Symmetry-extended Maxwell rule and isostatic conditions

1. Premises and statement

A framework has j joints (atoms) at distinct points p_u in three dimensions, not all on one line, and b bars (bonds), each connecting two joints. It is free and carries no prestress. To first order in the joint displacements d_u, the bar uv lengthens by

e_uv = n_uv·(d_u − d_v),  with n_uv = (p_u − p_v)/|p_u − p_v|.

Write this as e = Bd, where B is a real b × 3j matrix. The bond-stretch model has the harmonic energy ½ Σ k_uv e_uv² with all stiffnesses k_uv > 0, so its zero-frequency modes form the kernel of B, written ker B. Bar tensions w, positive when a bar pulls its ends together, balance the external joint forces Bᵀw.

The rigid motions d_u = a + θ × p_u lie in ker B and span six dimensions, because the joints are not collinear. The part of ker B orthogonal to them is the space of mechanisms, of dimension m. Tensions with Bᵀw = 0 are states of self-stress and span s dimensions. A framework is isostatic if m = s = 0.

Let G be a finite point group whose operations g, with orthogonal 3 × 3 matrices Q(g), permute the joints and the bars. Displacements transform by the matrix D(g), which places Q(g)d_u on the joint gu. Bar quantities transform by a permutation matrix P(g), without signs, since e_uv = e_vu. Q(g) carries each bar direction into that of the image bar and preserves scalar products, so

B D(g) = P(g) B,  Bᵀ P(g) = D(g) Bᵀ.  (1)

The second relation is the transpose of the first for g⁻¹. By (1), G maps each kernel into itself.

The translation a is a polar vector and spans Γ_T, with character χ_T = tr Q. The rotation θ is an axial vector and spans Γ_R, with χ_R = det Q · tr Q. Let Γ(m) and Γ(s) be the representations on mechanisms and self-stresses, and Γ(j) and Γ(b) the permutation representations on joints and bars. The rule to be derived is

Γ(m) − Γ(s) = Γ(j) × Γ_T − Γ(b) − Γ_T − Γ_R.  (2)

Here × is the tensor product, and differences are taken between the multiplicities of each irreducible representation (species).

2. Route 1: unknowns and equations counted by site symmetry

Fix a species α of dimension ℓ, with unitary matrices U(g) and character χ_α, and allow complex amplitudes. A displacement multiplet is a 3j × ℓ matrix X with D(g)X = XU(g). A bar multiplet is a b × ℓ matrix Y with P(g)Y = YU(g). By complete reducibility and Schur's lemma, the number of independent multiplets in an invariant space equals the multiplicity of α in it.

Count the unknowns first. The 3 × ℓ block of X at joint u obeys

X_gu = Q(g) X_u U(g)⁻¹.

One block therefore fixes all blocks in its orbit, the set of joints equivalent to u. It must itself be unchanged by the site group H, the operations that fix u. Any such block extends consistently, because two operations taking u to the same joint differ by an element of H. The number of free parameters is the trace of the projector that averages over H:

x_α = (1/|H|) Σ_h χ_T(h) χ_α(h)*,  h in H.  (3)

For a bar orbit, let K be the group of operations that map one bar onto itself, including those that exchange its ends. The same argument, with Q replaced by 1, gives

y_α = (1/|K|) Σ_h χ_α(h)*,  h in K.  (4)

Let N_x and N_y be the sums of (3) and (4) over all joint and bar orbits. By (1), X → BX sends displacement multiplets to bar multiplets. Thus BX = 0 is a system of N_y equations in N_x unknowns, of some rank r. Its solutions count the occurrences of α in ker B:

N_x − r = m_α + T_α + R_α,

where m_α, T_α and R_α are the multiplicities in Γ(m), Γ_T and Γ_R.

The equilibrium map Y → BᵀY is the adjoint of this map, since tr(Y†BX) = tr((BᵀY)†X). It has the same rank, so the multiplicity of α in Γ(s) is s_α = N_y − r. Subtraction removes the unknown rank:

m_α − s_α = N_x − N_y − T_α − R_α.  (5)

Write ↓ for subduction, ↑ for induction and 1_H for the totally symmetric species of H. By Frobenius reciprocity, (4) is the multiplicity of α in 1_K↑G, the permutation representation of the bar orbit. Likewise (3) is its multiplicity in (Γ_T↓H)↑G, which equals (1_H↑G) × Γ_T by the product rule for induced representations. Summed over orbits, these give Γ(b) and Γ(j) × Γ_T. Equation (5), taken for every α, is therefore (2).

3. Route 2: a trace conserved during relaxation

Give each bar unit stiffness and each joint unit friction, without inertia. Displacements then evolve in time t by exp(−tL), with L = BᵀB, and extensions by exp(−tM), with M = BBᵀ. For one operation g, with matrices D and P, define

F(t) = tr[D exp(−tL)] − tr[P exp(−tM)].

Its derivative is

dF/dt = −tr[D L exp(−tL)] + tr[P M exp(−tM)].

The power series of the exponential gives Bᵀ exp(−tM) = exp(−tL) Bᵀ. With PB = BD and the cyclic property of the trace,

tr[P B Bᵀ exp(−tM)] = tr[B D exp(−tL) Bᵀ] = tr[D L exp(−tL)].

The two terms cancel, so F is constant.

At t = 0, F = tr D − tr P. Let j_g and b_g count the joints and bars that g leaves unshifted; a bar with exchanged ends counts as unshifted. Each such joint contributes a diagonal block Q to D, and each such bar a diagonal 1 to P. Hence

F(0) = j_g χ_T(g) − b_g.

Since d·Ld = |Bd|², the symmetric matrix L has no negative eigenvalue and its kernel is ker B. As t → ∞, exp(−tL) becomes the orthogonal projector onto ker B. In the same way exp(−tM) becomes the projector onto the self-stresses. With χ_m and χ_s the characters of Γ(m) and Γ(s),

F(∞) = χ_m(g) + χ_T(g) + χ_R(g) − χ_s(g).

Equating the two values gives

χ_m(g) − χ_s(g) = j_g χ_T(g) − b_g − χ_T(g) − χ_R(g).  (6)

The right side is the character of the right side of (2). Characters determine multiplicities, so (6) for all g proves (2).

4. Isostatic conditions

In an isostatic framework the right side of (6) vanishes for every g. A rotation by φ has χ_T = χ_R = 1 + 2 cos φ. A rotation by φ followed by reflection in the perpendicular plane has χ_T = −χ_R = 2 cos φ − 1. Therefore

proper operations:  (j_g − 2)(1 + 2 cos φ) = b_g,  (7)

improper operations:  j_g (2 cos φ − 1) = b_g.  (8)

Four cases follow.

• Identity, (7) with φ = 0: b = 3j − 6, which is Maxwell's count.

• Twofold axis, (7) with φ = π: j₂ + b₂ = 2. A bar along the axis would bring two joints with it and exceed this sum, so any unshifted bar is bisected by the axis at right angles.

• Mirror, (8) with φ = 0: j_σ = b_σ. The bars counted lie in the plane or are bisected by it at right angles.

• Inversion, (8) with φ = π: 3j_i + b_i = 0. Neither a joint nor the midpoint of a bar lies at the centre.

For a planar framework, meaning one whose joints lie and move in a plane, both routes hold with 2 × 2 matrices Q and three rigid motions. A rotation by φ = 2π/n has χ_T = 2 cos φ and χ_R = 1. For n ≥ 3 no bar is unshifted: g² would have to fix both its ends, but it fixes a single point. Setting (6) to zero gives

2(j_g − 1) cos φ = 1,  with j_g = 0 or 1.

The value j_g = 1 is impossible, and j_g = 0 requires cos φ = −1/2, that is n = 3. Planar isostatic frameworks therefore exclude Cₙ with n > 3.

These conditions are necessary. They express Γ(m) = Γ(s), in which a mechanism and a self-stress of the same species cancel, so establishing m = s = 0 also takes the rank of B.

5. Octahedral and icosahedral clusters

Take model clusters with atoms at the vertices of a regular polyhedron and bonds along its edges.

The octahedron has j = 6, b = 12, G = O_h, H = C4v and K = C2v. Equations (3) and (4) give

Γ(j) × Γ_T = A1g + Eg + T1g + T2g + 2T1u + T2u,
Γ(b) = A1g + Eg + T2g + T1u + T2u.

The icosahedron has j = 12, b = 30, G = I_h, H = C5v and K = C2v, and

Γ(j) × Γ_T = Ag + T1g + Gg + 2Hg + 2T1u + T2u + Gu + Hu,
Γ(b) = Ag + Gg + 2Hg + T1u + T2u + Gu + Hu.

In both groups Γ_T = T1u and Γ_R = T1g, so Γ(m) − Γ(s) = 0. Route 2 reaches the same result from the pairs (j_g, b_g), all of which satisfy (7) or (8):

• Octahedron: (2, 0) for C₄ and for C₂ through atoms, (0, 2) for C₂ through bonds, (4, 4) for σh and (2, 2) for σd.

• Icosahedron: (2, 0) for C₅ and C₅², (0, 2) for C₂ and (4, 4) for σ.

• Every other operation except the identity has (0, 0).

The smallest eigenvalue of the dimensionless matrix BBᵀ is 1 for the octahedron and 0.586 for the icosahedron. Both are positive, so s = 0 and hence m = 0. Both clusters are isostatic.

Now add a central atom bonded to every shell atom, which violates the inversion condition. The right side of (2) changes by Γ_T minus the shell's Γ(j). The latter is A1g + Eg + T1u for the octahedron and Ag + Hg + T1u + T2u for the icosahedron. The shell has no mechanism and the radial bonds fix the centre in three directions, so m = 0. Thus Γ(s) = A1g + Eg for the centred octahedron and Γ(s) = Ag + Hg + T2u for the centred icosahedron.

Finally, remove two opposite edges from the empty octahedron and join their four ends by two body diagonals, which cross without a joint. Maxwell's count still holds, but (6) gives −2 for the inversion. The difference m − s is then −1 among even species and +1 among odd ones. The cluster has an even self-stress and an odd mechanism, and is not isostatic.

The conservation of F(t) in Route 2 is shown for this cluster by plotting both traces and their difference for the inversion, with unit stiffness and friction. The bar trace starts at 2, from the unshifted diagonals, and ends at the character of the even self-stress, while the joint trace starts at 0 and ends at that of the odd mechanism, since the translations and rotations cancel. Their difference stays at −2 throughout, linking the count of unshifted joints and bars to χ_m − χ_s.

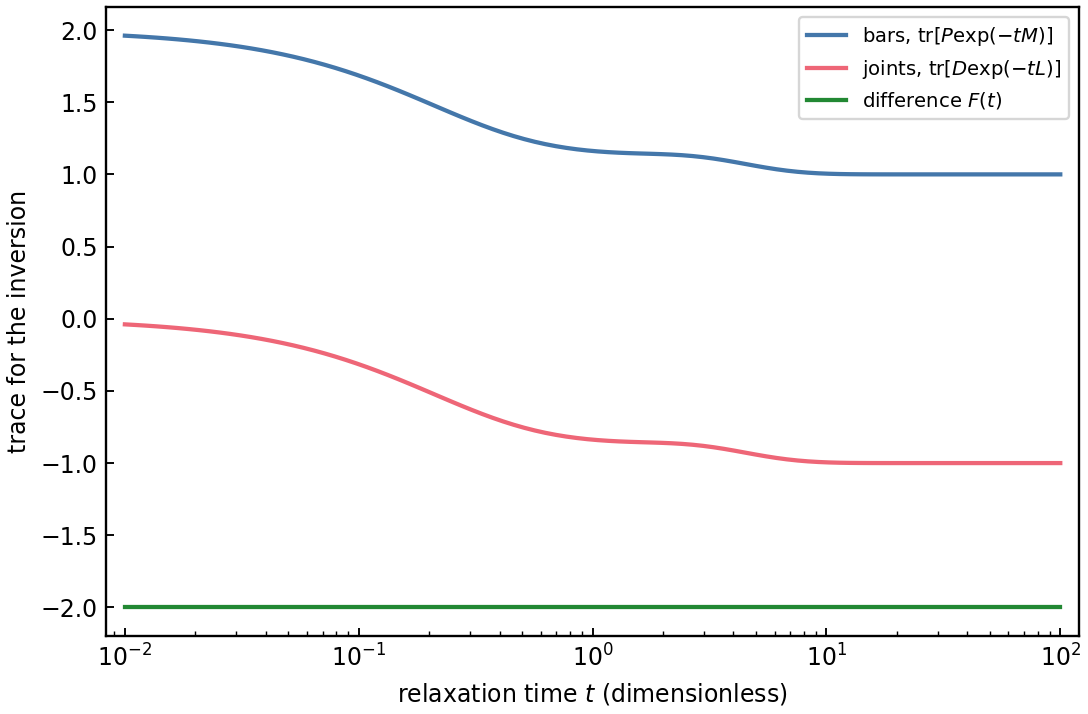

6. What each route assumes

Both routes assume a finite, free framework, first-order extensions and relation (1). The mechanisms counted are therefore infinitesimal ones. Neither route uses the values of the k_uv, so (2) holds for any positive stiffnesses, including a set that breaks the symmetry.

Route 1 assumes complete reducibility, Schur's lemma, Frobenius reciprocity and the product rule, which hold for finite groups over the complex numbers, and the equal rank of a map and its adjoint. It needs the species of G and one site group per orbit. It uses no energy or dynamics and yields one equation per species.

Route 2 assumes the spectral theorem for real symmetric matrices and the cyclic property of finite traces. Its relaxation law is an auxiliary construction built from B. It needs the unshifted joints and bars and yields one equation per operation, with representation theory entering in the last step, from (6) to (2).